# An early and a late roulette

In a weighted simulation of gas molecules in a narrow hole, a particle isn't stopped when it sticks. At each collision it deposits a fraction $\beta = 0.10$ of its weight and carries on with the rest, so after $n$ collisions a starting weight of 1 has become $w = 0.9^n$. To save computing time, light particles play Russian roulette: each is either raised to the weight $w_0 = 0.50$ or deleted, with odds that preserve the mean weight. The curves follow from the exact formulas for a single roulette, played independently by each particle.

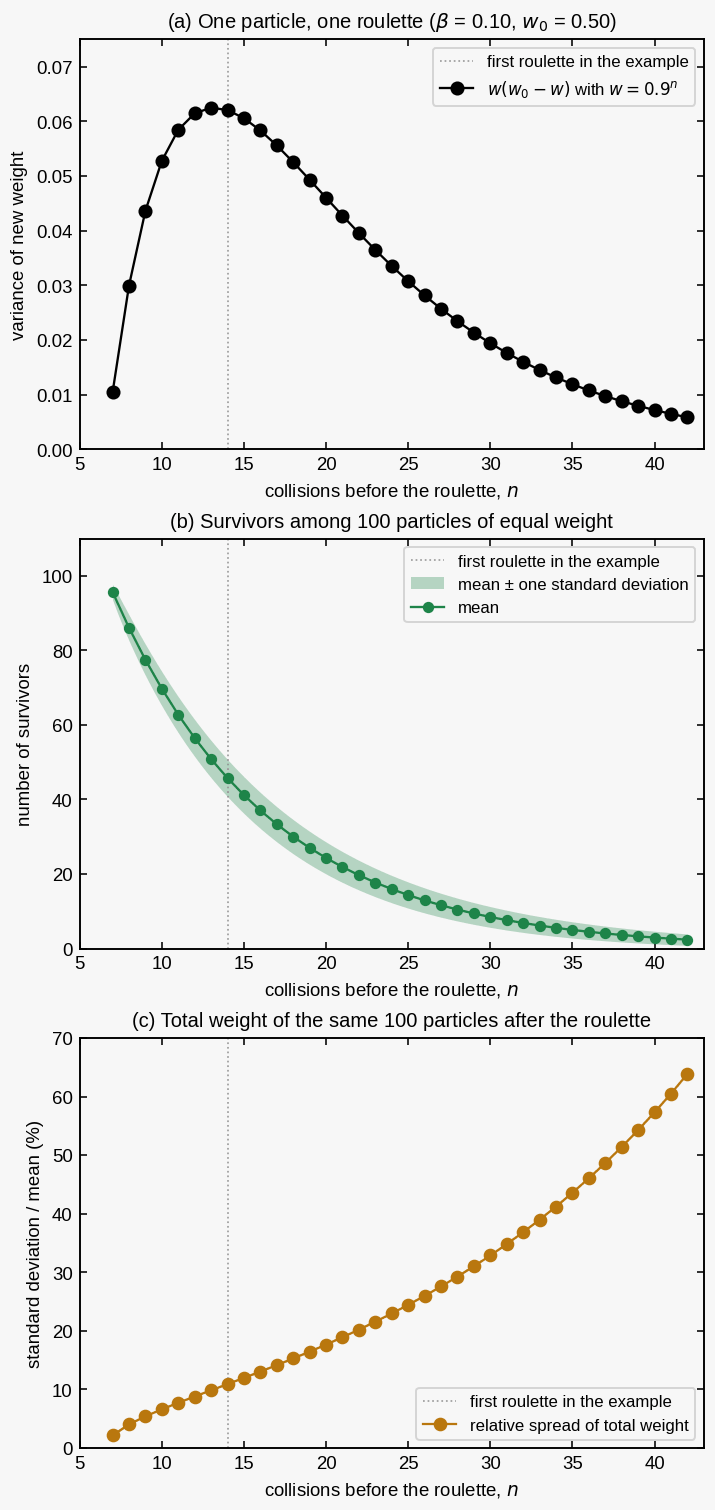

## Exercise

Group A consists of 100 particles that play after collision 10. Group B, also 100 particles, plays later, at the collision number where the variance in panel (a) is most nearly the same as for A.

1. When does group B play?
2. Using only panels (a) and (b), find the standard deviation of each group's total weight as a percentage of its mean. Check your results in panel (c).
3. How many particles would B need to match A's percentage?
4. Compare the first and last points of panel (a). Does the roulette with the smaller variance also preserve the total weight more accurately in relative terms?

## Solution

**1.** The point at $n = 10$ lies near 0.053. Across the maximum, the curve comes back to this height at $n = 18$.

**2.** For independent particles the variances add, so both totals have a standard deviation of about
$$\sqrt{100 \times 0.053} \approx 2.3 .$$
Panel (b) gives about 70 survivors for A and 30 for B. Each carries 0.50, so the mean totals are 35 and 15:
$$\frac{2.3}{35} \approx 6.6\,\%, \qquad \frac{2.3}{15} \approx 15\,\% .$$
Panel (c) confirms both.

The survivor numbers explain the equal variances. A particle survives with probability $p = w/w_0$, and the variance is $w_0^2\,p(1-p)$. Exchanging survival and deletion, 70:30 for 30:70, leaves it unchanged. The mean weight does change.

**3.** The relative spread falls as $1/\sqrt{M}$ for $M$ particles. Since B's mean is smaller by a factor 70/30, it needs
$$100 \times \left(\frac{70}{30}\right)^2 \approx 540$$
particles.

**4.** No. The last point in panel (a) is lower than the first, but in panel (c) their order is reversed, and the gap is huge. Many people expect a roulette to become harmless once the variance is falling. Here it falls because little weight is left to fluctuate, and that little is carried by a handful of survivors, as the right end of panel (b) shows.

Which measure counts depends on the question. For a result that depends only on the weight still in flight, use panel (c). If most of the result was deposited before the roulette, a large percentage error in the small remainder may matter little.